\section{Mean spacing of successive breakdowns}

\subsection{Definitions and statement of the result}

A gate oxide of area $A$ is held at constant voltage and temperature from the time $t=0$, at which it contains no breakdown spot. A spot is a conducting path through the film and is treated as a point in the plane of the gate. Once formed it remains, and the stress continues unchanged. Let $N(t)$ be the number of spots formed up to and including the time $t$, and let $T_1\le T_2\le\dots$ be their times of formation. Every $T_n$ is counted from the start of the stress, not from the preceding breakdown. Angular brackets denote the average over an ensemble of devices, each followed without a limit in time. The quantities sought are the mean times and the mean spacings,
\begin{equation}
t_n=\langle T_n\rangle ,\qquad
\Delta_n=\langle T_{n+1}-T_n\rangle=t_{n+1}-t_n ,\qquad n=1,2,\dots
\label{eq:def}
\end{equation}

The cumulative mean number of spots is taken to be proportional to the area and to a power of the time,
\begin{equation}
\Lambda(t)=\langle N(t)\rangle=\frac{A}{A_0}\left(\frac{t}{\tau_0}\right)^{\beta}
=\left(\frac{t}{\tau}\right)^{\beta},\qquad
\tau=\tau_0\left(\frac{A_0}{A}\right)^{1/\beta}.
\label{eq:Lambda}
\end{equation}
Here $\beta>0$ is a constant, $\tau$ is the time at which the gate holds one spot on average, and $\tau_0$ is that time for a reference area $A_0$. For uncorrelated spots, in the sense specified by the premises of each derivation, the result is
\begin{equation}
t_n=\tau\,\frac{\Gamma(n+1/\beta)}{\Gamma(n)},
\label{eq:mean}
\end{equation}
where $\Gamma(z)=\int_0^\infty u^{z-1}e^{-u}\,du$ is the gamma function. Successive means obey the ratio law
\begin{equation}
\frac{t_{n+1}}{t_n}=1+\frac{1}{n\beta},\qquad\text{equivalently}\qquad
\Delta_n=\frac{t_n}{n\beta}.
\label{eq:ratio}
\end{equation}
The first derivation constructs the distribution of $T_n$ and integrates over it. The second obtains the whole sequence of means from the dependence of the first breakdown on area, without the distribution of any later breakdown.

The plot below shows the result that both derivations reach, the mean spacing $\Delta_n$ in units of $\tau$, for the assumed values $\beta=0.8$, $1$ and $1.5$; the curves interpolate between the integer values of $n$. For $\beta=1$ every mean wait equals $\tau$. For $\beta<1$ the waits lengthen as spots accumulate, while for $\beta>1$ the breakdowns follow one another ever more closely.

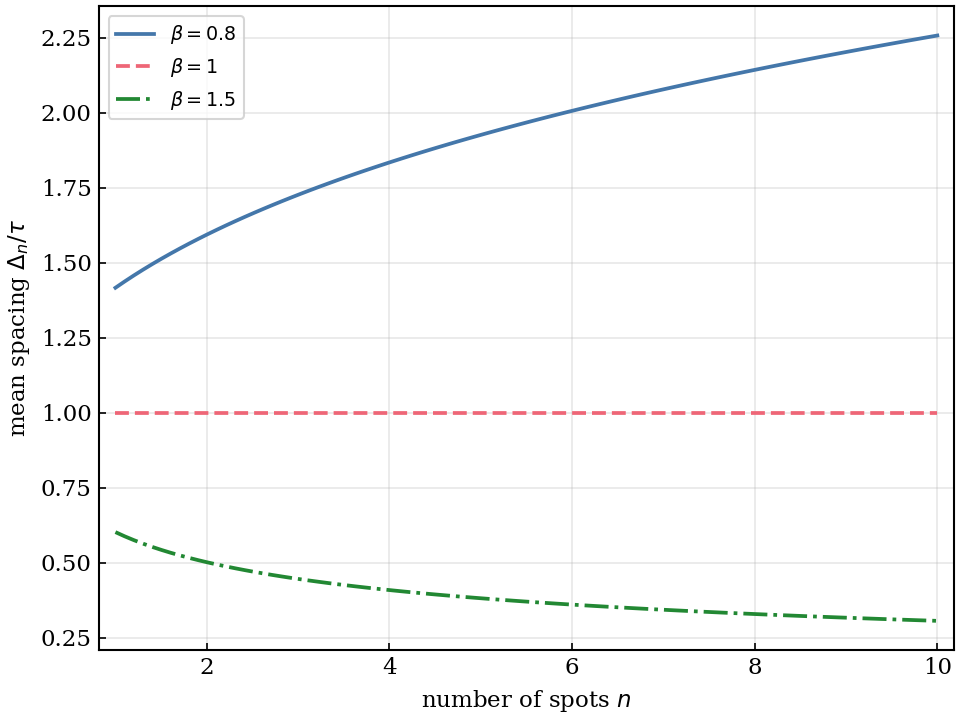

\subsection{First derivation: counting the spots}

The premises are the following.
\begin{description}
\item[(A1)] The gate consists of $M$ cells of equal area. Each cell breaks down at most once, and has done so by the time $t$ with a probability $p_M(t)$ that is the same for all cells and all devices.
\item[(A2)] The breakdown times of the cells are mutually independent.
\item[(A3)] The statistics of the spots are those of the limit $M\to\infty$ at fixed gate area, with $Mp_M(t)\to\Lambda(t)$ at every $t$.
\end{description}
The choice $p_M=1-\exp(-\Lambda/M)$, for example, satisfies (A3).

By (A1) and (A2), the number of broken cells at a given time is binomial. The probability of $k$ broken cells can be written
\begin{equation}
\binom{M}{k}p_M^k(1-p_M)^{M-k}
=\frac{M(M-1)\cdots(M-k+1)}{M^k}\,\frac{(Mp_M)^k}{k!}\,(1-p_M)^{M-k}.
\end{equation}
Let $M\to\infty$ at fixed $k$ and $t$. The first factor on the right tends to one and the second to $\Lambda^k/k!$. The logarithm of the third is $(M-k)\ln(1-p_M)$, which tends to $-\Lambda$ because $p_M\to0$ and $Mp_M\to\Lambda$. The probability that $N(t)=k$ is therefore the Poisson expression
\begin{equation}
P_k(t)=\frac{\Lambda(t)^k}{k!}\,e^{-\Lambda(t)} .
\label{eq:poisson}
\end{equation}

The $n$-th breakdown comes later than $t$ when fewer than $n$ spots are present at $t$, and conversely. The probability $S_n(t)$ that $T_n>t$ is thus
\begin{equation}
S_n(t)=\sum_{k=0}^{n-1}P_k(t).
\label{eq:survival}
\end{equation}
For $n=1$ this is $\exp[-(t/\tau)^\beta]$, which identifies $\beta$ as the Weibull slope and $\tau$ as the Weibull scale of the first breakdown.

The probability density of $T_n$ is $f_n=-dS_n/dt$. With a dot for the time derivative and the convention $P_{-1}=0$, differentiation of Eq.~\eqref{eq:poisson} gives $\dot P_k=\dot\Lambda\,(P_{k-1}-P_k)$. In the sum over $k$ these terms cancel in pairs, apart from the last, and leave
\begin{equation}
f_n(t)=\dot\Lambda\,P_{n-1}(t)=\dot\Lambda\,\frac{\Lambda^{n-1}e^{-\Lambda}}{(n-1)!}.
\label{eq:density}
\end{equation}

Since $\Lambda$ rises monotonically from zero to infinity, it can serve as the variable of integration. Put $u=\Lambda(t)$, so that $t=\tau u^{1/\beta}$ and $du=\dot\Lambda\,dt$. With $(n-1)!=\Gamma(n)$, the moment of order $s\ge0$ becomes
\begin{equation}
\langle T_n^s\rangle=\int_0^\infty t^s f_n(t)\,dt
=\frac{\tau^s}{\Gamma(n)}\int_0^\infty u^{n-1+s/\beta}e^{-u}\,du
=\tau^s\,\frac{\Gamma(n+s/\beta)}{\Gamma(n)} .
\label{eq:moments}
\end{equation}
The case $s=0$ shows that $f_n$ is normalised, so the $n$-th breakdown occurs with probability one. The case $s=1$ is Eq.~\eqref{eq:mean}. Applying $\Gamma(z+1)=z\Gamma(z)$ to its numerator and denominator gives
\begin{equation}
\frac{t_{n+1}}{t_n}
=\frac{\Gamma(n+1+1/\beta)}{\Gamma(n+1/\beta)}\,\frac{\Gamma(n)}{\Gamma(n+1)}
=\frac{n+1/\beta}{n},
\end{equation}
which is Eq.~\eqref{eq:ratio}.

The spacing also follows without subtracting two means. The interval $T_{n+1}-T_n$ is the time that a device spends with $n$ spots, so its mean is the time integral of the probability of that state. The same substitution, with $dt=(\tau/\beta)u^{1/\beta-1}du$, yields
\begin{equation}
\Delta_n=\int_0^\infty P_n(t)\,dt
=\frac{\tau}{\beta\,n!}\,\Gamma(n+1/\beta)=\frac{t_n}{n\beta}.
\end{equation}
Finally, the case $s=2$ of Eq.~\eqref{eq:moments} gives the variance of $T_n$,
\begin{equation}
\sigma_n^2=\tau^2\,\frac{\Gamma(n+2/\beta)}{\Gamma(n)}-t_n^2 .
\label{eq:variance}
\end{equation}

\subsection{Second derivation: area scaling and a generating function}

Mark a part of the gate with area $qA$, where $0<q\le1$. The marking is a matter of bookkeeping, and the whole gate stays under stress. Let $\theta(q)$ be the mean time at which the first spot appears inside the marked part, so that $\theta(1)=t_1$. The method is to compute $\theta(q)$ in two ways and to compare the expressions. The premises are the following.
\begin{description}
\item[(B1)] Each device develops an unending sequence of spots. Their positions are uniformly distributed over the gate, independent of one another and of the times $T_1,T_2,\dots$
\item[(B2)] The first breakdown in a part of the gate has the same statistics as that in a separate device of the same area.
\item[(B3)] At any given time, the events that disjoint parts are free of spots are independent. As the area of a part tends to zero, the probability that it contains a spot, divided by its mean number of spots, tends to one.
\end{description}

\paragraph{The marked part as a device.}
Let $R(a,t)$ be the probability that an area $a$ is free of spots at the time $t$. A region made of two disjoint parts is free of spots when both parts are, so (B2) and (B3) give the weakest-link relation
\begin{equation}
R(a+a',t)=R(a,t)\,R(a',t).
\label{eq:weakest}
\end{equation}
As a function of $a$, $R$ is non-increasing and tends to one as $a\to0$. Its logarithm is then a monotonic solution of Cauchy's additive equation, and hence linear: $\ln R=-a\,H(t)$. For small $a$ the probability of a spot is $aH(t)$ to first order, while the mean number of spots is $a\Lambda(t)/A$. The second part of (B3) equates the two coefficients, so that
\begin{equation}
R(qA,t)=\exp[-q\,(t/\tau)^\beta].
\label{eq:void}
\end{equation}
The mean of a non-negative random time is the integral of its survival probability. With the substitution $v=q(t/\tau)^\beta$,
\begin{equation}
\theta(q)=\int_0^\infty R(qA,t)\,dt
=\frac{\tau}{\beta}\,q^{-1/\beta}\int_0^\infty v^{1/\beta-1}e^{-v}\,dv .
\end{equation}
This contains two statements, the value of the first mean and the area law:
\begin{equation}
t_1=\tau\,\Gamma(1+1/\beta),
\label{eq:first}
\end{equation}
\begin{equation}
\theta(q)=t_1\,q^{-1/\beta}.
\label{eq:area}
\end{equation}

\paragraph{The marked part as a sample of the whole gate.}
Go through the spots of the whole gate in their order of formation, and let $J$ be the rank of the first one that lies in the marked part. By (B1), each spot lies there with probability $q$, independently of the others. The event $J=m$ consists of $m-1$ misses followed by one hit, and has probability $q(1-q)^{m-1}$. The first breakdown of the marked part occurs at the time $T_J$. Because the positions are independent of the times, the mean of $T_J$ under the condition $J=m$ is $t_m$. Summing over $m$ gives
\begin{equation}
\theta(q)=\sum_{m=1}^{\infty}q\,(1-q)^{m-1}\,t_m .
\label{eq:sample}
\end{equation}
All terms are non-negative, which permits the exchange of sum and average. For $0<q<1$ every weight is positive, and the left side is finite by Eq.~\eqref{eq:area}; hence every $t_m$ is finite.

\paragraph{Comparison.}
Put $x=1-q$, divide Eq.~\eqref{eq:sample} by $q$, and insert the area law. The outcome is the generating function of the mean times,
\begin{equation}
G(x)\equiv\sum_{m=1}^{\infty}t_m\,x^{m-1}=t_1\,(1-x)^{-1-1/\beta},\qquad 0\le x<1 .
\label{eq:gen}
\end{equation}
The power series converges on this interval, so it may be differentiated term by term and its coefficients are determined by its sum. The closed form on the right satisfies
\begin{equation}
(1-x)\,G'(x)=(1+1/\beta)\,G(x).
\end{equation}
The coefficient of $x^{n-1}$ is $n\,t_{n+1}$ in $G'$, $(n-1)\,t_n$ in $xG'$, and $t_n$ in $G$. Equating coefficients gives
\begin{equation}
n\,t_{n+1}-(n-1)\,t_n=(1+1/\beta)\,t_n ,
\end{equation}
or $n(t_{n+1}-t_n)=t_n/\beta$, which is Eq.~\eqref{eq:ratio}. Iteration from $n=1$ leads to
\begin{equation}
t_n=t_1\prod_{k=1}^{n-1}\frac{k+1/\beta}{k}
=t_1\,\frac{\Gamma(n+1/\beta)}{\Gamma(1+1/\beta)\,\Gamma(n)},
\end{equation}
and inserting Eq.~\eqref{eq:first} gives Eq.~\eqref{eq:mean}.

The first spacing has a direct meaning in this derivation. Expansion of Eq.~\eqref{eq:sample} gives $\theta(1-x)=t_1+x\,(t_2-t_1)+O(x^2)$. Leaving a small fraction $x$ of the gate unmarked discards the first spot with probability $x$, and the second spot then takes its place. By (B2), the mean wait from the first to the second breakdown is therefore the logarithmic area derivative of the first mean, with the sign reversed:
\begin{equation}
\Delta_1=-A\,\frac{dt_1}{dA}=\frac{t_1}{\beta}.
\end{equation}

\subsection{First and second breakdown in a model SiON film}

Consider a model SiON gate oxide of thickness $1.2$~nm that obeys the premises above. It is assigned an assumed slope $\beta=1$ and an assumed scale $\tau_0=100$~s for a square reference gate of side $100$~nm at the chosen stress. Thickness, voltage and temperature enter through these two parameters, and the numbers that follow belong to the model. For $\beta=1$, Eqs.~\eqref{eq:mean}, \eqref{eq:ratio} and \eqref{eq:variance} reduce to
\begin{equation}
t_n=n\tau,\qquad \Delta_n=\tau,\qquad \sigma_n=\sqrt{n}\,\tau .
\end{equation}
On the reference gate the first breakdown comes at a mean time of $100$~s and the second at $200$~s, with standard deviations of $100$~s and $141$~s. The mean wait for the second breakdown equals the mean wait for the first. On a square gate of side $500$~nm, Eq.~\eqref{eq:Lambda} shortens the two means to $4$~s and $8$~s, and their ratio remains 2.

This factor is a ratio of means. The times at which a fraction $\Phi$ of the devices has suffered the first or the second breakdown follow instead from Eq.~\eqref{eq:survival}, as the respective roots of
\begin{equation}
\Phi=1-e^{-t/\tau},\qquad \Phi=1-(1+t/\tau)\,e^{-t/\tau}.
\end{equation}
On the reference gate the medians, $\Phi=1/2$, are $69.3$~s and $168$~s, in the ratio $2.42$. At $\Phi=0.001$ the times are $0.100$~s and $4.54$~s, in the ratio $45.4$. The two right sides begin as $t/\tau$ and $(t/\tau)^2/2$, so the ratio grows as $\sqrt{2/\Phi}$ for $\Phi\to0$. At both fractions, tolerating one spot extends the lifetime by more than the factor 2 that applies to the mean.

The equal spacing is a property of $\beta=1$. Applying Eq.~\eqref{eq:ratio} twice gives
\begin{equation}
\frac{\Delta_{n+1}}{\Delta_n}=\frac{n+1/\beta}{n+1},
\end{equation}
so the mean spacings shrink with $n$ for $\beta>1$ and grow for $\beta<1$. The table compares the model film with two other assumed slopes.
\begin{center}
\begin{tabular}{cccccc}
\hline
$\beta$ & $t_1/\tau$ & $t_2/\tau$ & $t_3/\tau$ & $t_2/t_1$ & $\Delta_2/\Delta_1$\\
\hline
$0.8$ & $1.13$ & $2.55$ & $4.14$ & $2.25$ & $1.12$\\
$1$ & $1$ & $2$ & $3$ & $2$ & $1$\\
$1.5$ & $0.903$ & $1.50$ & $2.01$ & $1.67$ & $0.833$\\
\hline
\end{tabular}
\end{center}

\subsection{What each route assumes}

Both routes use Eq.~\eqref{eq:Lambda} with the same $\beta$ and $\tau$ before and after the first breakdown. Both count every spot, and both average over times that extend to infinity.

\paragraph{The counting route.}
This route assumes identical, independent cells and the limit of infinitely many of them. It works at a single gate area and makes no use of the positions of the spots. In return for independence at the level of the cells, it delivers the full density, Eq.~\eqref{eq:density}, and with it the variances and quantiles.

The effect of the limit (A3) can be computed for $\beta=1$. Keep $M$ finite, with $p_M=1-\exp[-t/(M\tau)]$. Each cell then has an exponential lifetime of rate $1/(M\tau)$, which has no memory of the time already survived. After $n<M$ breakdowns the remaining cells have the total rate $(M-n)/(M\tau)$, and the mean wait for the next spot is its reciprocal. Thus $t_1=\tau$ and
\begin{equation}
\frac{t_2}{t_1}=1+\frac{M}{M-1}=2+\frac{1}{M-1}.
\end{equation}
With an assumed square cell of side $1$~nm, the reference gate has $M=10000$ cells, and the ratio exceeds 2 by $1.0 \times 10^{-4}$.

\paragraph{The scaling route.}
This route assumes uniform, independent positions and compares different areas. Its premises do separate jobs. Premise (B1) gives the sampling identity, Eq.~\eqref{eq:sample}, whatever the joint distribution of the times. Premises (B2) and (B3) supply the area law and the value of $t_1$. The ratio law was drawn from (B1) and the area law, without the value of $t_1$. Conversely, if the ratio law holds for all $n$ with a finite $t_1$, the binomial series sums $G$ to the form in Eq.~\eqref{eq:gen}, and Eq.~\eqref{eq:sample} returns the area law. Under (B1), the ratio law and the area law for marked parts are therefore equivalent.

Taken together, the three premises also imply the counting statistics of the first route. By (B1), a marked part escapes all $N(t)$ spots with probability $(1-q)^{N(t)}$. Averaging this and using Eq.~\eqref{eq:void} gives
\begin{equation}
\langle x^{N(t)}\rangle=e^{-(1-x)\Lambda(t)},
\end{equation}
and the coefficient of $x^k$ is Eq.~\eqref{eq:poisson}. The two full sets of premises thus lead to the same distribution of every $T_n$. Two modified ensembles show what follows when part of them is given up.

\paragraph{A scale that varies between devices.}
Let each device obey the premises with its own scale $Z\tau$, where $Z>0$ is a random factor with finite $\langle Z\rangle$ and $\langle Z^{-\beta}\rangle$. Given $Z$, each half of the gate is free of spots with probability $Y=\exp[-(t/Z\tau)^\beta/2]$. Over the ensemble, $R(A,t)-R(A/2,t)^2$ is the variance of $Y$, which is positive for $t>0$ unless $Z$ is constant. Equation~\eqref{eq:weakest} then fails, as does the identity of the devices in (A1). Premise (B1) survives, and so does the area law, since $\theta(q)$ is multiplied by $\langle Z\rangle$ at every $q$. The ratio law therefore still holds.

The mean number of spots is again a power law, $(t/\tau_*)^\beta$, with $\tau_*=\tau\langle Z^{-\beta}\rangle^{-1/\beta}$. Averaging Eq.~\eqref{eq:mean} over $Z$ and expressing the result through $\tau_*$ gives
\begin{equation}
t_n=C\,\tau_*\,\frac{\Gamma(n+1/\beta)}{\Gamma(n)},\qquad
C=\langle Z\rangle\,\langle Z^{-\beta}\rangle^{1/\beta}\ge1 .
\end{equation}
The inequality is Jensen's, applied to the convex function $Z^{-\beta}$. For $\beta=1$ and two equally likely assumed values $Z=0.5$ and $Z=1.5$, the factor is $C=1.33$, while $t_2/t_1$ is still 2. A power law for the mean number thus does not by itself imply Eq.~\eqref{eq:mean}, and agreement with the ratio law does not prove that the spots are uncorrelated.

\paragraph{A first spot that changes the rate.}
Take $\beta=1$, keep (B1), and let the first spot change the total rate of spot formation from $1/\tau$ to $g/\tau$, with a constant $g>0$. The first wait has mean $\tau$ and each later wait has mean $\tau/g$. Adding the waits and using Eq.~\eqref{eq:sample} gives
\begin{equation}
t_n=\tau\left(1+\frac{n-1}{g}\right),\qquad
\theta(q)=\tau\left(1+\frac{1-q}{gq}\right).
\end{equation}
A separate device of area $qA$ has the mean first breakdown time $\tau/q$ for any $g$. For $g\ne1$ and $q<1$ this differs from $\theta(q)$, because a spot outside the marked part changes the rate inside it. Premises (A2) and (B2) both fail, and $t_2/t_1=1+1/g$. With an assumed $g=4$, the second breakdown of the reference gate comes at a mean time of $125$~s instead of $200$~s, although the distribution of the first breakdown is unchanged. Inferring the mean spacing from the first breakdowns of separate devices therefore rests on the premise that a spot leaves the rest of the film unaffected.